## Inverse problem: a weak endpoint mode in emission spectra

**Data (made for the exercise, rounded).** One spectrum per wafer, $p=$ 500 wavelengths, $n=$ 100 wafers. Known channel means are subtracted, and $S=X^TX/n$.

- top eigenvalue of $S$: $L=$ 52.0 counts²
- mean channel variance: $m=\mathrm{tr}\,S/p=$ 4.05 counts²

**Find** the noise variance $s$, the signature variance $b$ in units of $s$, and the squared cosine $c^2$ between estimated and true loading.

**Model.** Independent Gaussian wafers with covariance $s(I+b\,vv^T)$, $|v|=1$. Limit: $p,n\to\infty$ at fixed $b$ and $g=p/n$; here $g=$ 5.

### Forward law

Set $y=L/s$ and rotate $v$ onto the first axis. In units of $\sqrt s$, the first data column is $u$, with entries of variance $1+b$. The other columns form $Z$, independent of $u$. Let $W=ZZ^T/n$ and $R=(y-W)^{-1}$.

An eigenvalue $y$ of $uu^T/n+W$ above the spectrum of $W$ obeys

$$1=\frac{u^TRu}{n}\to(1+b)\,h(y),\qquad h=\lim\frac{\mathrm{tr}\,R}{n}.$$

The Marchenko–Pastur law gives $y=1/h+g/(1-h)$. Inserting $h=1/(1+b)$,

$$y=(1+b)(1+g/b).$$

Above the noise edge $(1+\sqrt g)^2$, $h$ falls from $1/(1+\sqrt g)$ to 0. A separated eigenvalue therefore exists only if $b>\sqrt g$.

The unit eigenvector is $q\propto Ru$, and the estimated loading has first component $u^Tq/\sqrt{ny}$. Hence

$$c^2=\frac{1}{y(1+b)(-h')}=\frac{1-g/b^2}{1+g/b},\qquad \frac{1}{-h'}=(1+b)^2\left(1-\frac{g}{b^2}\right).$$

### Inversion

$\mathrm{tr}\,S/p\to s$, so $s\approx m$ and $y\approx L/m=$ 12.8. This exceeds the edge, 10.5. The forward law becomes

$$b^2-(y-1-g)\,b+g=0.$$

The roots have product $g$, so the larger one satisfies $b>\sqrt g$:

$$b=\tfrac12\left[y-1-g+\sqrt{(y-1-g)^2-4g}\right].$$

| Quantity | Value |
|---|---|
| $s$ | 4.05 counts² |
| $b$ | 6.01 |
| threshold $\sqrt g$ | 2.24 |
| signature variance $sb$ | 24.3 counts² |
| $c^2$ | 0.470 |

### Errors

**Sampling, top eigenvalue.** At fixed $W$, $\mathrm{Var}(u^TRu/n)=2(1+b)^2\,\mathrm{tr}R^2/n^2\to2(1+b)^2(-h')/n$. Fluctuations of $\mathrm{tr}R/n$ are $O(1/n)$ and drop out at order $n^{-1/2}$. Linearising $1=u^TRu/n$ in $y$ divides the deviation by $(1+b)(-h')$:

$$\sigma_y^2=\frac{2}{n(-h')}=\frac{2(1+b)^2}{n}\left(1-\frac{g}{b^2}\right).$$

**Sampling, noise variance.** $m/s$ has mean $1+b/p$ and variance $2[p-1+(1+b)^2]/(np^2)$. Both its offset and its spread are $O(1/n)$, so they too drop out at order $n^{-1/2}$. At the inferred $b$ they are 1.2% and 0.66%.

**To the parameters.** Since $dy/db=1-g/b^2$,

$$\sigma_b=\frac{(1+b)\sqrt{2/n}}{\sqrt{1-g/b^2}},\qquad \sigma_{c^2}=\frac{g(b^2+2b+g)}{b^2(b+g)^2}\,\sigma_b.$$

$\sigma_b$ diverges as $b\to\sqrt g$ from above. At the inferred $b$, $\sigma_y=$ 0.92, $\sigma_b=$ 1.1 and $\sigma_{c^2}=$ 0.065.

The plot below shows $c^2$ against $b$ at fixed $g=$ 5, starting at the threshold $b=\sqrt g$, with the inferred $b$ and its one-standard-deviation limits marked. The squared cosine rises steeply from zero at the threshold and then flattens, so an error in $b$ towards the threshold changes $c^2$ more than an equal error away from it.

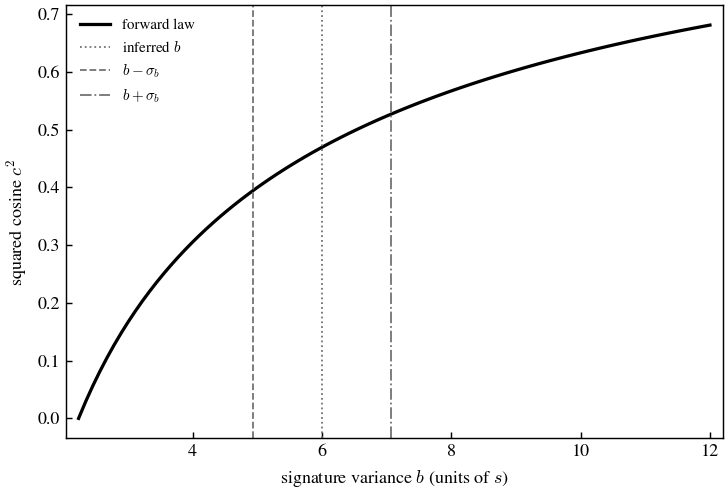

**Rounding.** Half-steps $\delta L=$ 0.05 and $\delta m=$ 0.005 counts² give, to first order,

$$|\delta b|\le\frac{\delta L/m+L\,\delta m/m^2}{1-g/b^2}=\text{0.033},$$

which is smaller than $\sigma_b$.

**Answer.** $b=$ 6.0 ± 1.1 and $c^2=$ 0.47 ± 0.06 (one standard deviation, leading order).